# How far does a cooler edge reach?

A two-dimensional Chern insulator, modelled with independent electrons and a clean, straight edge, has a density matrix whose block $P(x)$ links two cells a distance $x$ apart. How fast it decays depends on how smoothly the filled states vary with momentum $k$ along the strip.

- **Blue:** in the gapped bulk they vary smoothly, and the decay is exponential.
- **Yellow:** an edge branch crosses the Fermi level $\mu$, so its occupation jumps at one $k$. The tail follows $1/x$.
- **Salmon:** in a narrow strip the two edges couple and open a small gap at $\mu=0$. The jump is rounded and the tail eventually bends down.
- **Green:** temperature $T$ also rounds the jump, over a width in $k$ proportional to $T$.

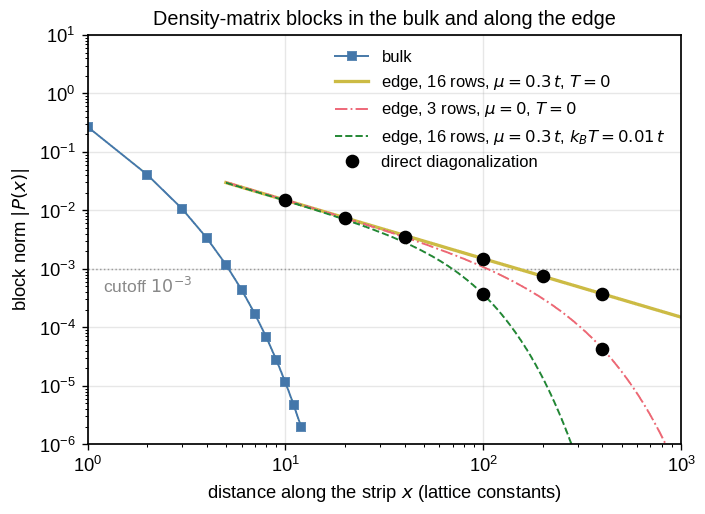

**Question.** The 16-row strip is cooled from $k_BT=0.01\,t$ to $0.005\,t$, where $t$ is the hopping energy. At roughly what distance does its edge block now fall to the dotted cutoff?

A. 50  
B. 70  
C. 100  
D. 140

**Answer: C.**

Near the Fermi level the branch is almost straight, so halving $T$ halves the width of the step and leaves its height alone. The Fourier transform then has the form $|P(x)|=T\,f(Tx)$: each point of the green curve moves to twice the distance and half the height. On these axes the curve slides down along the yellow line. The point that lands on the cutoff therefore starts at $2\times10^{-3}$. Find that height on the green curve and double its $x$.

**Why the others fail**

- **A** finds the right starting point but forgets to double its distance. The warmer strip is still above the cutoff there, and cooling only raises the block.
- **B** is where the green curve itself meets the cutoff. Cooling lifts the block at that distance.
- **D** doubles the green crossing distance but forgets to halve the height. Compare green with yellow at $x=70$: the cooled strip falls short of yellow by that same factor at $x=140$, where yellow is itself barely above the cutoff.